Longest safe bias pulse over a gate oxide

RESULT

A floating conductor collects current from a plasma over an area A_a and rests on a gate oxide of area A_g. Its antenna ratio is r = A_a/A_g. Let the conductor start uncharged, receive singly charged ions at a constant current density J_i, lose γ secondary electrons per ion, and receive no electrons while the bias pulse lasts. If all its charge lies on the face that touches the gate oxide, the field in that oxide reaches the breakdown field E_b after the time

t_b = ε E_b / [r J_i (1 + γ)],   (1)

where ε = ε_r ε₀ is the permittivity of the oxide. A pulse is called safe if the field stays below E_b, so t_b is the upper limit on the length of a single safe pulse. For a given E_b the oxide thickness does not enter (1). The thickness does enter when the rest of the conductor lies on a thicker field oxide of the same material, and equation (8) gives the time for that case.

PROBLEM

A conducting test wafer carries an SiO₂ film of thickness d = 100 nm, which serves as the gate oxide of two test capacitors. The wafer is doped in a phosphine plasma with rectangular negative bias pulses of height V₀ = 5 kV. During a pulse the ion current density is J_i = 1 mA/cm². Each capacitor has the gate area A_g = 1 mm² and a floating top conductor with the antenna ratio r = 100.

In structure A the part of the conductor outside the gate is held clear of the wafer, and its capacitance to the wafer is set to zero. In structure B that part lies on a field oxide of thickness d_f = 1 µm, with the same permittivity and breakdown field as the gate oxide.

The oxide is a model dielectric with an assumed relative permittivity ε_r = 4 and an assumed breakdown field E_b = 10 MV/cm. The conductor has an assumed yield of γ = 2 secondary electrons per ion. All ions are taken to be PH₃⁺, of mass M = 34 amu, so that each brings one elementary charge e and one phosphorus atom. The numerical results belong to this model.

(a) Find the limit on the length of a single pulse for structure A. Decide whether a pulse of 20 µs is safe.

(b) Repeat the calculation for a gate oxide of 10 nm with the same E_b. Find the ion fluence that brings structure A to breakdown.

(c) Find the limit for structure B at both gate oxide thicknesses, and its dependence on r.

(d) The field of the plasma sheath induces charge on the upper face of the conductor. Find the resulting change in the limits.

(e) Structure A receives a train of pulses separated by off times t_off = 200 µs. During an off time its charge decays exponentially with an assumed time constant τ = 100 µs. Find the longest pulse for which the field, with the sheath term of (d), stays below the fraction η = 0.5 of E_b throughout the train. Find the number of pulses and the process time for an incident phosphorus dose D = 1.0 × 10¹⁵ cm⁻².

ANSWERS

(a) The limit is t_b = 11.8 µs. The pulse of 20 µs is not safe.

(b) The limit is again 11.8 µs. The fluence at breakdown is 7.37 × 10¹⁰ cm⁻².

(c) The limit is 129 µs for the 100 nm oxide and 23.5 µs for the 10 nm oxide. For the 100 nm oxide it falls toward 118 µs as r grows without bound.

(d) Each limit is shortened by 0.108 µs.

(e) The longest pulse is 5.01 µs. The dose takes 31977 pulses and 6.56 s.

SOLUTION

Premises and conventions

The z axis points from the plasma into the wafer, and fields are counted positive in this direction. The charge e is positive. Time t is counted from the start of a pulse, Q is the net charge of the top conductor, and E is the field in the gate oxide. The equations are in SI form, with ε₀ = 8.854 × 10⁻¹⁴ C/(V cm) and e = 1.602 × 10⁻¹⁹ C.

P1. The wafer and the top conductor are equipotentials with no built-in voltage between them. The oxide holds no space charge. Its field is uniform, and edge fields are omitted.

P2. The oxide carries no current below E_b. The breakdown field is a sharp threshold that depends neither on thickness nor on the duration of the stress.

P3. Ions arrive uniformly over the area A_a and stop in the conductor. The values of J_i and γ are constant during a pulse and are unaffected by the charging. Ions and secondary electrons are the sole carriers of charge to and from the conductor during a pulse.

P4. Every secondary electron escapes, and no plasma electron reaches the conductor during a pulse.

P5. The conductor is uncharged before the first pulse.

P6. In parts (a) to (c) the charge on the face of the conductor that looks toward the plasma is set to zero. Parts (d) and (e) include it.

Part (a). The limit for structure A

Ions strike the conductor at the rate J_i A_a/e. Each ion adds the charge +e. It also releases γ electrons, and the departure of each of these adds a further +e. By P4 nothing offsets these gains, so the ion current and the emission current add. The charging current density J and the charging current I are

J = (1 + γ) J_i,   I = J A_a.   (2)

The current is constant by P3, no charge leaks through the oxide by P2, and Q starts from zero by P5. Integration of dQ/dt = I gives

Q(t) = J A_a t.   (3)

Now apply Gauss's law to a closed surface that wraps the conductor. In structure A, with P6, the flux of the electric displacement leaves this surface through the gate oxide, where the displacement is εE over the area A_g. Hence

Q = ε E A_g.   (4)

Equating (3) and (4), and writing r for A_a/A_g, gives

E(t) = r J t/ε = r (1 + γ) J_i t/ε.   (5)

The field is positive, which means that it points from the conductor into the wafer, and it rises linearly with time. Setting E = E_b in (5) and solving for t proves (1).

The data give the permittivity

ε = 4 × 8.854 × 10⁻¹⁴ C/(V cm) = 3.54 × 10⁻¹³ C/(V cm).

The numerator of (1) is the charge per unit gate area at breakdown:

ε E_b = 3.54 × 10⁻¹³ C/(V cm) × 1.0 × 10⁷ V/cm = 3.54 × 10⁻⁶ C/cm².

The charging current density is J = (1 + 2) × 1 mA/cm² = 3 mA/cm². The denominator of (1) is the charging current per unit gate area:

r J = 100 × 3 mA/cm² = 0.300 A/cm².

Since a coulomb divided by an ampere is a second,

t_b = (3.54 × 10⁻⁶ C/cm²)/(0.300 A/cm²) = 11.8 µs.

By (5) the field gains 0.847 MV/cm in each microsecond. An intact oxide would hold 16.9 MV/cm at the end of a pulse of 20 µs. This exceeds E_b, so that pulse is not safe.

Part (b). Thickness and fluence

The gate capacitance is C_g = ε A_g/d, and the voltage across the oxide at breakdown is V_b = E_b d. The charge at breakdown is their product,

Q_b = C_g V_b = (ε A_g/d)(E_b d) = ε E_b A_g.

The thickness cancels. The current (2) does not contain d either, so the time Q_b/I is independent of d, and it equals (1).

For the numbers, the collecting area is A_a = r A_g = 1 cm², and the current is I = J A_a = 3 mA. The 100 nm oxide has C_g = 354 pF and V_b = 100 V, so that

Q_b = 354 pF × 100 V = 35.4 nC,

Q_b/I = (35.4 nC)/(3 mA) = 11.8 µs.

The 10 nm oxide has C_g = 3.54 nF and V_b = 10 V. Its charge at breakdown is 35.4 nC, and its limit is 11.8 µs. The thinner oxide breaks down at a lower voltage, but its voltage rises more slowly by the same factor.

The ion fluence Φ is the number of ions that have arrived per unit area, Φ = (1/e) ∫ J_i dt. The charge of the conductor is Q = (1 + γ) e Φ A_a. Setting this equal to Q_b gives the fluence at breakdown,

Φ_b = ε E_b / [r e (1 + γ)].   (6)

This step uses a constant γ but does not use a constant J_i. Equation (6) therefore holds for any waveform of the ion current for which the other premises are met. Its value is

Φ_b = (3.54 × 10⁻⁶ C/cm²)/(100 × 1.602 × 10⁻¹⁹ C × 3) = 7.37 × 10¹⁰ cm⁻².

Part (c). The limit for structure B

The conductor is an equipotential, so the gate oxide and the field oxide carry the same voltage E d. The field in the field oxide is then E d/d_f. It is smaller than E because d < d_f, and the gate oxide is the first to reach E_b.

The field oxide covers the area A_a − A_g = (r − 1) A_g. The flux through this area adds to the right side of (4):

Q = ε E A_g + ε (E d/d_f)(r − 1) A_g = ε E A_g [1 + (r − 1) d/d_f].

With Q from (3), the field is E = r_eff J t/ε. This is (5) with r replaced by the effective antenna ratio

r_eff = r / [1 + (r − 1) d/d_f].   (7)

The gate oxide of structure B thus reaches E_b at the time

t_f = ε E_b/(r_eff J) = t_b [1 + (r − 1) d/d_f].   (8)

The term (r − 1) d/d_f is the ratio of the capacitance across the field oxide, C_f = ε (r − 1) A_g/d_f, to the gate capacitance C_g. It is not negative for r ≥ 1, so t_f ≥ t_b. A pulse that is safe by (1) is therefore also safe by (8).

For the 100 nm gate oxide,

C_f/C_g = (100 − 1) × (100 nm)/(1000 nm) = 9.90,

r_eff = 100/10.9 = 9.17,

t_f = 11.8 µs × 10.9 = 129 µs.

The gate holds 9.17 % of the collected charge, and the remainder lies over the field oxide. A pulse of 20 µs raises the gate field to 1.55 MV/cm, which is below E_b. The pulse that breaks structure A is safe for structure B.

For the 10 nm gate oxide the capacitance ratio is 0.990, and t_f = 23.5 µs. The limit of structure B depends on the gate oxide thickness, although that of structure A does not. By (8), t_f exceeds t_b by no more than one tenth if d_f ≥ 10 (r − 1) d. For the 100 nm oxide and r = 100, this condition requires a field oxide of at least 99 µm.

To display the dependence on r, insert (1) into (8) and collect the terms in 1/r:

t_f = (ε E_b/J) [d/d_f + (1 − d/d_f)/r].   (9)

Here ε E_b/J = 1180 µs is the limit for r = 1, where the conductor covers the gate and nothing else, and the two structures coincide. For the 100 nm gate oxide, (1), (7) and (8) give these values:

r | t_b of A (µs) | r_eff of B | t_f of B (µs)
1 | 1180 | 1 | 1180
10 | 118 | 5.26 | 224
100 | 11.8 | 9.17 | 129
1000 | 1.18 | 9.91 | 119

The limit of structure A falls as 1/r. By (9), the limit of structure B with this gate oxide falls monotonically toward ε E_b d/(J d_f) = 118 µs, while r_eff rises toward d_f/d = 10. Under P1 to P6, a single pulse shorter than 118 µs is safe for structure B with the 100 nm gate oxide at every antenna ratio.

The curves of structure B in the figure bend away from the 1/r line of structure A near r = d_f/d, where C_f becomes comparable to C_g. They show the limit (8) against r, beside the limit (1), for the fixed values d_f = 1 µm, J = 3 mA/cm² and E_b = 10 MV/cm. With the 100 nm gate oxide the limit stays above the pulse length of 20 µs at every r, but with the 10 nm gate oxide it levels off at 11.8 µs, so that this pulse is not safe at large r.

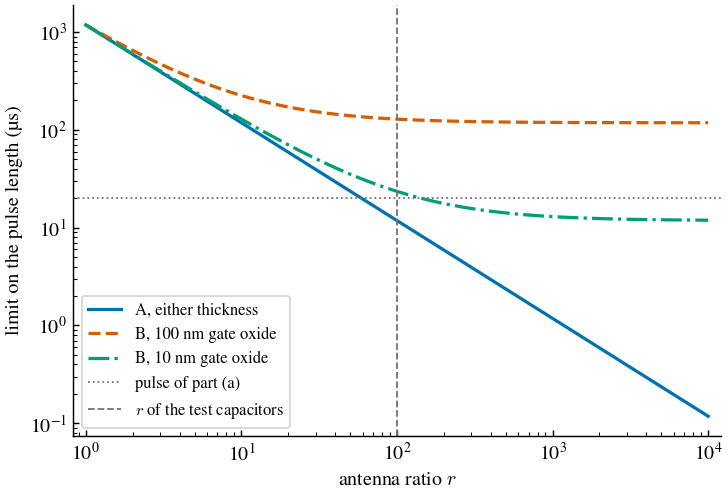

Part (d). The sheath field

Drop P6. The wafer is negative with respect to the plasma, so the sheath field E_s at the upper face of the conductor points along +z, into the conductor. That face carries the induced charge −ε₀ E_s A_a. By (7), the flux through the oxides is ε E A_a/r_eff, where r_eff = r for structure A. Gauss's law becomes

Q = ε E A_a/r_eff − ε₀ E_s A_a.

Solving for the oxide field gives

E = (r_eff/ε)(Q/A_a + ε₀ E_s).   (10)

The negative charge induced on the upper face leaves an equal positive charge on the lower face, and so the sheath raises the oxide field.

To find E_s, take the sheath as planar, collisionless and stationary throughout the pulse. Ions enter it at rest, the field is zero at its edge, and the space charge of electrons is omitted. Let u(z) be the fall of potential from the sheath edge to the position z, with u = V₀ at the wafer. Energy conservation gives the ion speed v = √(2eu/M), and the charge density of the ions is J_i/v. The potential is −u and the field is du/dz, so Poisson's equation reads

d²u/dz² = (J_i/ε₀) √[M/(2eu)].

Multiply both sides by du/dz and integrate from the sheath edge, where u and du/dz vanish:

(1/2)(du/dz)² = (J_i/ε₀) √(2Mu/e).

At u = V₀ this gives

E_s² = (2J_i/ε₀) √(2MV₀/e).   (11)

The oxide voltage has not been deducted from V₀. Since E_s in (11) grows with the fall of potential, this choice errs toward a shorter pulse.

The two factors in (11) are 2J_i/ε₀ = 2.26 × 10¹² V/(m s) and √(2MV₀/e) = 0.0594 V s/m. Their product is 1.34 × 10¹¹ V²/m², so E_s = 3.66 kV/cm. The induced charge per unit area has the magnitude ε₀ E_s = 0.324 nC/cm².

With Q/A_a = J t from (3), equation (10) takes the form E = r_eff J (t + t_s)/ε, where

t_s = ε₀ E_s/J = (0.324 nC/cm²)/(3 mA/cm²) = 0.108 µs.   (12)

The oxide reaches E_b earlier by t_s. This shift contains neither r nor d, so it is the same for both structures and both thicknesses. The limit of structure A becomes t_b − t_s = 11.7 µs, a reduction by 0.915 %, and it remains independent of the oxide thickness. The limit of structure B with the 100 nm oxide is reduced by 0.0840 %. Both verdicts on the pulse of 20 µs stand.

Part (e). Pulse train and dose

Let every pulse have the length t_p. During an off time the sheath field is set to zero and returning electrons discharge the conductor according to dQ/dt = −Q/τ. The fraction of the charge that survives one off time is

x = exp(−t_off/τ) = exp[−(200 µs)/(100 µs)] = 0.135.

Let σ_n be the value of Q/A_a at the end of pulse n. Each pulse adds J t_p by (3). Hence σ₁ = J t_p and σ_(n+1) = x σ_n + J t_p. Repeated substitution gives a geometric sum,

σ_n = J t_p (1 + x + … + xⁿ⁻¹) = J t_p (1 − xⁿ)/(1 − x).   (13)

The field rises during each pulse and peaks at its end. By (10), with r_eff = r, the peak in pulse n is E_n = (r/ε)(σ_n + ε₀ E_s). Because 0 < x < 1, the peaks increase with n and approach from below the value

E_∞ = (r J/ε) [t_p/(1 − x) + t_s].

The field stays below η E_b in a train of any length if E_∞ ≤ η E_b. By (1), r J/ε = E_b/t_b, so this condition reads t_p/(1 − x) + t_s ≤ η t_b. The longest pulse that meets it is

t_p = (1 − x)(η t_b − t_s),   (14)

provided that η t_b > t_s, as is the case here. For complete discharge (x → 0), no margin (η = 1) and no sheath term (t_s = 0), equation (14) reduces to (1). With the data,

t_p = 0.865 × (5.90 µs − 0.108 µs) = 5.01 µs.

The first three peaks are 4.34, 4.91 and 4.99 MV/cm, and their limit is η E_b = 5 MV/cm. Without any discharge between pulses the charge would be σ_n = n J t_p, and the same pulses would break the oxide during pulse number 3.

The dose counts ions, so it is computed from J_i and not from the charging current density J. One pulse delivers the fluence

Φ_p = J_i t_p/e = (0.00100 A/cm² × 5.01 × 10⁻⁶ s)/(1.602 × 10⁻¹⁹ C) = 3.13 × 10¹⁰ cm⁻².

Each ion brings one phosphorus atom. The number of pulses N is therefore D/Φ_p, rounded up to a whole number:

N = (1.0 × 10¹⁵ cm⁻²)/(3.13 × 10¹⁰ cm⁻²) = 31977.

Equation (6) sets a lower bound on this number. A safe pulse that starts from zero or positive charge delivers less than Φ_b, so any safe train on structure A needs more than D/Φ_b = 1.36 × 10⁴ pulses. The value of N meets this bound.

One period lasts t_p + t_off = 205 µs, and the bias is on for 2.44 % of it. The process time is

T = N (t_p + t_off) = 31977 × 205 µs = 6.56 s.